# Hard rods: gap distribution, pair function and correlation length

**Setting.** $N$ classical rods of length $\sigma$ move on a ring of length $L$ at inverse temperature $\beta=1/k_BT$. They cannot overlap and do not otherwise interact. Take $N,L\to\infty$ at fixed $\rho=N/L$, with packing fraction $\eta=\rho\sigma$ and $0<\eta<1$.

- A gap $y\ge0$ is the free distance between the facing ends of two neighbours.
- $\rho g(x)$ is the mean density of other centres at distance $x$ from a given centre. It is even in $x$; write $h=g-1$.
- The correlation length $\xi$ is defined by the envelope $e^{-x/\xi}$ with which $g$ approaches its limit at large $x$.

Wanted: $g(x)$, the direct correlation function $c(x)$, and $\xi$ as $\eta\to1$.

## A wrong attempt

**This attempt is wrong, and so is its result (6).**

**Step 1: gaps.** Argue that the rods lie at random with density $\rho$, so the next rod begins in any stretch $dy$ with probability $\rho\,dy$. The gaps are then independent, with density

$$f(y)=\lambda e^{-\lambda y},\tag{1a}$$

$$\lambda=\rho .\tag{1b}$$

**Step 2: neighbours.** The $n$th neighbour to the right sits at $n\sigma$ plus the sum of $n$ gaps. The $n$-fold convolution of (1a) is $\lambda^ny^{n-1}e^{-\lambda y}/(n-1)!$. With $\theta$ the unit step, for $x>0$,

$$\rho g(x)=\sum_{n=1}^\infty\theta(x-n\sigma)\,\frac{\lambda^n(x-n\sigma)^{n-1}}{(n-1)!}\,e^{-\lambda(x-n\sigma)}.\tag{2}$$

**Step 3: Laplace transform.** Term $n$ transforms to $w^n$, with $w=\lambda e^{-s\sigma}/(\lambda+s)$. For $\operatorname{Re}s>0$ the geometric series gives

$$G(s)=\int_0^\infty\rho g(x)e^{-sx}\,dx=\frac{w}{1-w}=\frac{\lambda}{(\lambda+s)e^{s\sigma}-\lambda}.\tag{3}$$

**Step 4: poles.** Continue $G$ to all $s$ and put $a=\lambda\sigma$, $z=s\sigma$. Each pole contributes a term proportional to $e^{zx/\sigma}$ and obeys

$$(a+z)e^z=a.\tag{4}$$

The left side is non-positive for $z\le-a$ and increasing beyond, so $z=0$ is the only real root. The others form conjugate pairs. Write $z=-u+iv$ with $v>0$, and $\varphi=\arg(a+z)\in(0,\pi)$. The phase and modulus of (4), together with $a-u=v\cot\varphi$, give

$$v=2\pi m-\varphi,\qquad u=\ln\frac{v}{a\sin\varphi}=a-v\cot\varphi,\qquad m=1,2,\dots\tag{5}$$

The difference of the two expressions for $u$ runs from $+\infty$ to $-\infty$ with slope $-[(1+v\cot\varphi)^2+v^2]/v<0$. Hence there is one root $\varphi$ for each $m$.

The modulus of (4) also reads $v^2=a^2e^{2u}-(a-u)^2$, which forces $u>0$. For $v>1$ we have $ae^u>\max(1,|a-u|)$, so the right side increases with $u$. Since every root has $v>\pi$, $u$ grows with $m$. The leading pair is $m=1$, and $\xi=\sigma/u_1$.

**Step 5: close packing.** By (1b), $a=\eta\to1$. At $a=1$, (5) gives $u_1=u_*$ with $u_*$ = 1.53, and $v_1$ = 4.60. Thus

$$\xi_{\rm wrong}\to\sigma/u_*\qquad\text{(wrong)}.\tag{6}$$

This is 0.653 rod lengths: correlations would decay within less than one rod even when no free space is left.

## The symptom

Test the limit $g(\infty)=1$. The residue of (3) at a root of (4) is

$$\operatorname{Res}G=\frac1\sigma\,\frac{a+z}{1+a+z}.\tag{7}$$

The pole $z=0$ sets the plateau, $\rho g(\infty)=\lambda/(1+\lambda\sigma)$. With $\lambda=\rho$,

$$g_{\rm wrong}(\infty)=\frac1{1+\eta}\ne1 .$$

At $\eta$ = 0.9 the plateau is 0.526, and it tends to $1/2$ at close packing. Far from a given rod, the fluid does not have the density it was assigned.

A length count shows the same defect. The mean spacing of centres is $\sigma+1/\lambda=\sigma+1/\rho$, so $N$ rods need a length $L(1+\eta)$. They do not fit on the ring.

## The faulty line

The fault is (1b). It spreads the gaps over the whole length $L$, whereas they share the free length $L_f=L-N\sigma$.

Equivalently, (2) gives $\lambda=\rho g(\sigma^+)$: the rate is the density at contact. Setting it equal to the mean density imposes $g(\sigma^+)=1$ at every $\eta$.

Steps 2 to 4 and (7) hold for any $\lambda>0$ and can be kept.

## The mended derivation

**Gaps.** All allowed configurations have equal weight, so the gaps are uniform on the simplex $y_i\ge0$, $\sum_i y_i=L_f$. Its volume is $L_f^{N-1}/(N-1)!$, and the position of one rod supplies a factor $L$. The configuration integral is $Z\propto L\,L_f^{N-1}$, and the pressure $P$ follows:

$$\beta P=\frac{\partial\ln Z}{\partial L}=\frac1L+\frac{N-1}{L_f}\;\to\;p\equiv\frac{\rho}{1-\eta}.$$

Fix $n$ gaps with sum $Y$ and integrate out the rest. Their joint density is proportional to

$$\left(1-\frac{Y}{L_f}\right)^{N-1-n}\to e^{-pY}.$$

This factorises. The gaps are independent in the limit and (1a) stands, but with

$$\lambda=p=\beta P,\qquad a=\frac{\eta}{1-\eta}.\tag{8}$$

The weight $e^{-\beta Py}$ is the Boltzmann factor for the work of opening a gap against the pressure.

**Pair function.** Inserting (8) in (2) gives the Zernike–Prins result, for $x>0$:

$$\boxed{\rho g(x)=\sum_{n=1}^\infty\theta(x-n\sigma)\,\frac{p^n(x-n\sigma)^{n-1}}{(n-1)!}\,e^{-p(x-n\sigma)}}\tag{9}$$

Now $\sigma+1/p=1/\rho$, so the rods fit and $g(\infty)=1$. The contact value is $1/(1-\eta)$.

**Direct correlation function.** Use $\hat h(k)=\int h(x)e^{-ikx}dx$. The Ornstein–Zernike relation defines $c$ through the structure factor, $S=1+\rho\hat h=1/(1-\rho\hat c)$. The transform of $\rho h$ on $x>0$ is $G(s)-\rho/s$, and the subtracted terms cancel between $s=ik$ and $s=-ik$. So

$$S(k)=1+G(ik)+G(-ik)=\frac{1-|w|^2}{|1-w|^2}=\frac{k^2}{|p+ik-pe^{-ik\sigma}|^2},$$

with $w$ taken at $s=ik$. Expanding the modulus,

$$-\rho\hat c(k)=\frac1S-1=2p\,\frac{\sin k\sigma}{k}+2p^2\,\frac{1-\cos k\sigma}{k^2}.$$

The two terms are the transforms of a box of height $p$ and a triangle $p^2(\sigma-|x|)$, both confined to $|x|<\sigma$. Therefore

$$\boxed{c(x)=-\frac{1-\rho|x|}{(1-\eta)^2}\quad(|x|<\sigma),\qquad c(x)=0\quad(|x|>\sigma)}\tag{10}$$

For hard cores the Percus–Yevick closure demands $g=0$ inside the core and $c=0$ outside. Equations (9) and (10) satisfy both, so the closure is exact for hard rods.

Check: $1/S(0)=(1+p\sigma)^2=(1-\eta)^{-2}=\partial p/\partial\rho$, as the compressibility theorem requires.

**Leading pole.** Put $\epsilon=1-\eta$ and $t=z/a$. For $m=1$, (4) is $z+\ln(1+z/a)=2\pi i$. With $a=1/\epsilon-1$ this becomes

$$t=2\pi i\epsilon+\epsilon\,[t-\ln(1+t)]=2\pi i\epsilon+\epsilon\left(\frac{t^2}{2}-\frac{t^3}{3}+\dots\right).$$

Iteration gives $t=2\pi i\epsilon-2\pi^2\epsilon^3+\tfrac83\pi^3i\epsilon^4+O(\epsilon^5)$. Multiply by $a=\eta/\epsilon$:

$$u_1=2\pi^2\eta\,\epsilon^2+O(\epsilon^4),\qquad v_1=2\pi\eta+O(\epsilon^3).$$

As $\eta\to1$ the period $2\pi\sigma/v_1$ approaches the mean spacing $1/\rho$, and

$$\boxed{\xi\simeq\frac{\sigma}{2\pi^2\eta\,(1-\eta)^2}}\tag{11}$$

By (7), the tail of the pair function is

$$h(x)\simeq\frac2\eta\operatorname{Re}\left[\frac{a+z_1}{1+a+z_1}\,e^{z_1x/\sigma}\right],\qquad z_1=-u_1+iv_1 .$$

At $\eta$ = 0.9 and $x/\sigma$ = 44, this gives 0.002083 with $z_1$ from (5). The full sum (9) gives 0.002083.

## Size of the error

Solve (5) for $m=1$, with $a=\eta/(1-\eta)$ for the correct length and $a=\eta$ for the wrong one.

| $\eta$ | $\xi/\sigma$ | asymptote (11) for $\xi/\sigma$ | $\xi_{\rm wrong}/\sigma$ | $\xi/\xi_{\rm wrong}$ |
|---|---|---|---|---|
| 0.5 | 0.653 | 0.405 | 0.448 | 1.46 |
| 0.8 | 2.15 | 1.58 | 0.571 | 3.76 |
| 0.9 | 6.38 | 5.63 | 0.612 | 10.4 |
| 0.99 | 513 | 512 | 0.649 | 790 |

The wrong length is too short in every row, and the ratio diverges at close packing:

$$\frac{\xi}{\xi_{\rm wrong}}\simeq\frac{u_*}{2\pi^2}\,\frac1{(1-\eta)^2},$$

with prefactor $u_*/2\pi^2$ = 0.0776. The wrong period tends to 1.37 rod lengths instead of one.

The saturation in (6) follows from (8). The choice $a=\eta$ is the correct parameter of a different fluid, with $\eta'/(1-\eta')=\eta$, or $\eta'=\eta/(1+\eta)$. As $\eta\to1$, $\eta'\to1/2$: the wrong attempt assigns to close packing the correlation length of a half-filled line.

The plot below shows $\xi/\sigma$ against $\eta$ on a logarithmic scale, from the $m=1$ root of (5) for both choices of $a$, together with the asymptote (11). The correct length diverges at close packing and merges with the asymptote, while the wrong one rises only towards $1/u_*$ = 0.653. The correct curve passes that level already at $\eta=1/2$.

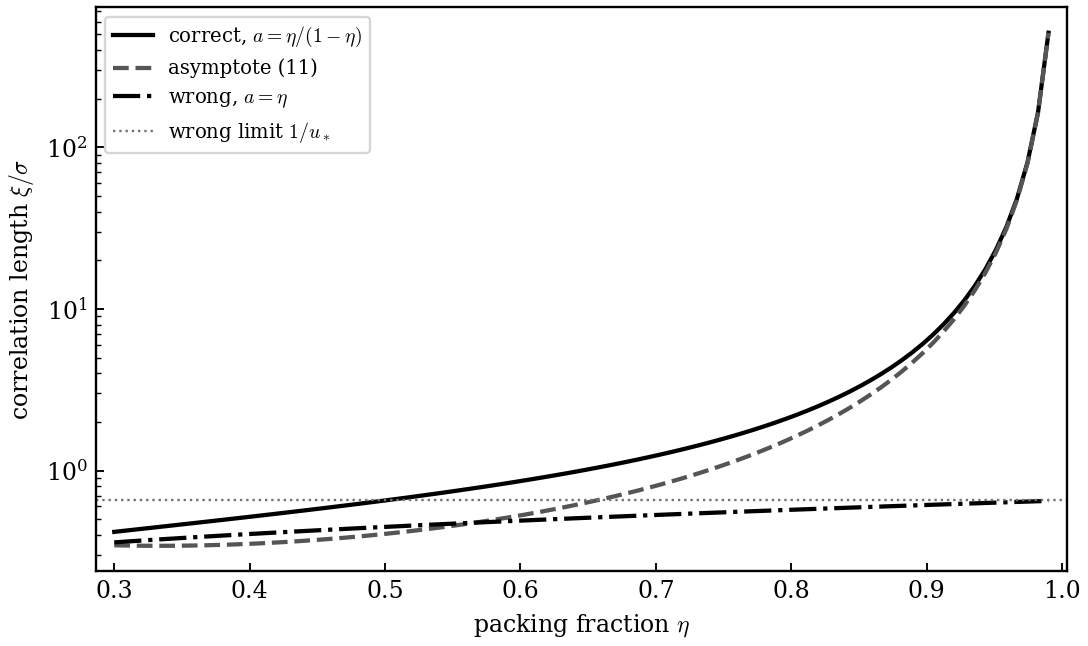

